\section{Centroid correction for a finite laser flash pulse}
\label{app:centroid}

\subsection*{Model and conventions}

A light pulse of normalised power $p(t)$ heats the front face of a wafer of thickness $L$ and diffusivity $\alpha$. The premises are one-dimensional conduction, constant properties, absorption at the surface and insulated faces. Let $T(t)$ be the rear-face temperature rise divided by its final value, and $T_0(t)$ the same quantity for an instantaneous pulse at $t=0$. With $\theta=\alpha t/L^2$, $T_0(t)=G(\theta)$, where $G=0$ for $\theta\le 0$ and, for $\theta>0$,
\begin{equation}
G(\theta)=1+2\sum_{n=1}^{\infty}(-1)^n e^{-n^2\pi^2\theta}
=\frac{2}{\sqrt{\pi\theta}}\sum_{k=0}^{\infty}e^{-(2k+1)^2/(4\theta)} .
\label{eq:G}
\end{equation}
The half-rise condition $G(\theta_{1/2})=1/2$ gives $\theta_{1/2}=$ 0.1388. Linearity gives
\begin{equation}
T(t)=\int p(t')\,T_0(t-t')\,dt' .
\label{eq:conv}
\end{equation}

The model silicon wafer has $L=$ 0.7~mm, a thermal conductivity of 130~W/(m\,K) (compiled value, Ioffe Institute, temperature not stated) and an assumed volumetric heat capacity of 1.65~J/(cm$^3$\,K). Hence $\alpha=$ 78.8~mm$^2$/s, and the ideal half-rise time is $t_{1/2}=\theta_{1/2}L^2/\alpha=$ 0.863~ms. Pulses are rectangular, from $t=0$ to $t=w$, with centroid $t_c=w/2$ and variance $s^2=w^2/12$.

\subsection*{Wrong attempt}

\textbf{The argument in this subsection is wrong.} The pulse is stretched to $w=$ 2~ms, a time in which $T_0$ completes 91.6\% of its rise. A synthetic record, computed from Eq.~(\ref{eq:conv}) with the diffusivity above, reaches half its final value at $t_h=$ 1.98~ms. Timing from the centroid removes the first-order pulse-width error, so one writes
\begin{equation}
T(t)\simeq T_0(t-t_c)
\label{eq:wrong}
\end{equation}
and obtains
\begin{equation}
\alpha_{\mathrm{wrong}}=\frac{\theta_{1/2}L^2}{t_h-w/2}
=69.2\ \mathrm{mm^2/s}.
\label{eq:awrong}
\end{equation}

\subsection*{Symptom}

At $t=t_c$, Eq.~(\ref{eq:wrong}) predicts $T=T_0(0)=0$. The record already stands at 11.0\% of its final value. Higher moments cannot repair this: by the second form of Eq.~(\ref{eq:G}), every derivative of $T_0$ vanishes at zero, so each term of the moment expansion is zero there.

\subsection*{Faulty line}

The fault is Eq.~(\ref{eq:wrong}), which drops the terms beyond first order without a bound on them. Put $\eta=t'-t_c$ in Eq.~(\ref{eq:conv}) and expand in $\eta$. The mean of $\eta$ is zero, so
\begin{equation}
T(t)=T_0(t-t_c)+\frac{s^2}{2}T_0''(t-t_c)-\frac{m_3}{6}T_0'''(t-t_c)+\dots,
\label{eq:moments}
\end{equation}
where $m_3$ is the third central moment. Stopping after the first term, Taylor's theorem bounds the remainder. With $\omega=\alpha w/L^2$,
\begin{equation}
|T(t)-T_0(t-t_c)|\le\frac{s^2}{2}\max|T_0''|
=\frac{\omega^2}{24}\max|G''| .
\label{eq:bound}
\end{equation}
Numerically, $\max|G''|=$ 152. For the stretched pulse the bound is 65\% of the full rise, which gives no licence to use Eq.~(\ref{eq:wrong}).

\subsection*{Mended derivation}

For the long pulse the convolution is kept whole. Integration of Eq.~(\ref{eq:G}) gives, for $\theta>0$,
\begin{equation}
F(\theta)=\int_0^\theta G\,d\theta'
=\theta-\frac16-2\sum_{n=1}^{\infty}\frac{(-1)^n}{n^2\pi^2}e^{-n^2\pi^2\theta},
\label{eq:F}
\end{equation}
with $F=0$ for $\theta\le0$. The response is then
\begin{equation}
T(t)=\frac{F(\theta)-F(\theta-\omega)}{\omega}.
\label{eq:rect}
\end{equation}
In the record $t_h<w$, so the second term vanishes at half-rise and $F(\theta_h)=\omega/2$, where $\theta_h=\alpha t_h/L^2$. Dividing by $\theta_h$ eliminates the unknown diffusivity from the right-hand side:
\begin{equation}
\frac{F(\theta_h)}{\theta_h}=\frac{w}{2t_h},\qquad
\alpha=\frac{\theta_hL^2}{t_h}.
\label{eq:mended}
\end{equation}
The root is $\theta_h=$ 0.319, which returns $\alpha=$ 78.8~mm$^2$/s, the value used to make the record. The wrong attempt is therefore low by 12.1\%.

\subsection*{Size of the error for the short pulse}

Now let $w=$ 0.1~ms on the same wafer. The bound in Eq.~(\ref{eq:bound}) falls to 0.16\% of the full rise. Setting Eq.~(\ref{eq:moments}) equal to $1/2$ and keeping terms through $s^2$ gives
\begin{equation}
t_h-t_c=t_{1/2}+\delta,\qquad
\delta=-\frac{s^2}{2}\,\frac{T_0''(t_{1/2})}{T_0'(t_{1/2})} .
\label{eq:delta}
\end{equation}
Since $T_0'>0$ and $T_0''<0$ at $t_{1/2}$, $\delta$ is positive and the inferred diffusivity is slightly low. Solving Eq.~(\ref{eq:rect}) for the half-rise gives the errors without truncation:

\begin{center}
\begin{tabular}{lll}
Pulse length & Time origin & $\alpha$ too low by \\
\hline
0.1~ms & start of pulse & 5.53\% \\
0.1~ms & centroid & 0.060\% \\
2~ms & centroid & 12.1\%
\end{tabular}
\end{center}

For the short pulse, moving the time origin to the centroid removes the first-order error and leaves the second-order remainder of Eq.~(\ref{eq:delta}). For the stretched pulse, Eq.~(\ref{eq:mended}) replaces the centroid rule.

How quickly does the centroid rule deteriorate as the pulse is lengthened? The plot shows the percentage by which $\alpha$ comes out too low against $w$, for rectangular pulses on the same wafer ($L=$ 0.7~mm, true $\alpha=$ 78.8~mm$^2$/s), with both time origins and with the centroid error estimated from $\delta$ of Eq.~(\ref{eq:delta}). The centroid error stays below the start-of-pulse error throughout but climbs more steeply, from 0.060\% at 0.1~ms to 12.1\% at 2~ms, where the estimate from $\delta$ is too high at 19.5\%.

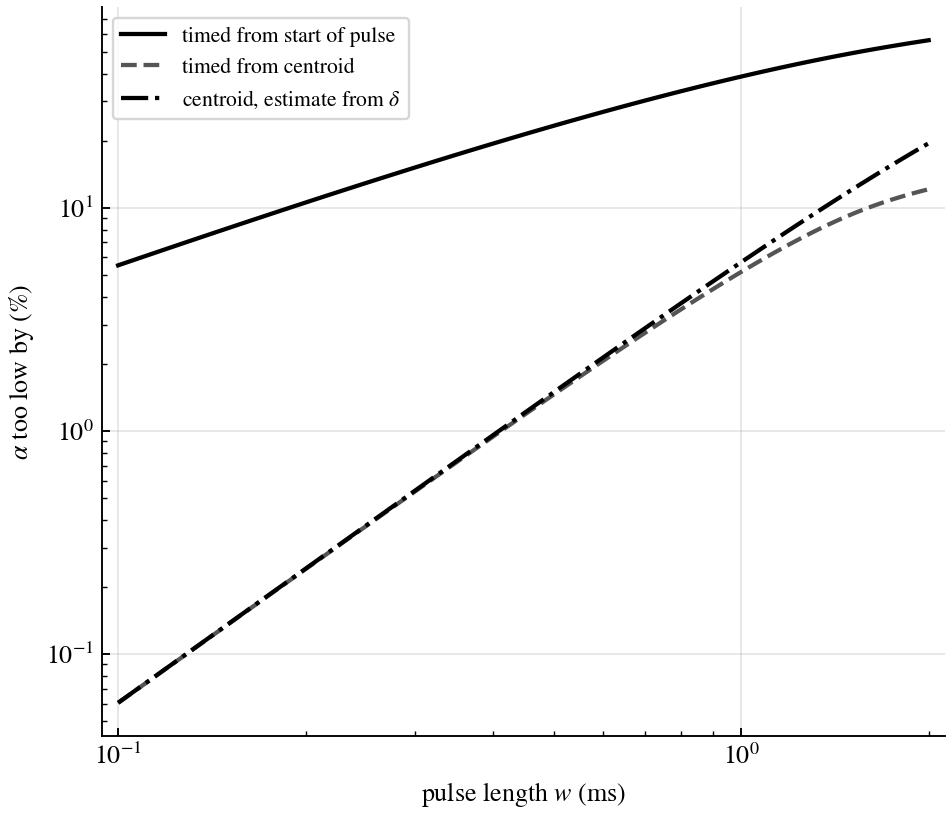

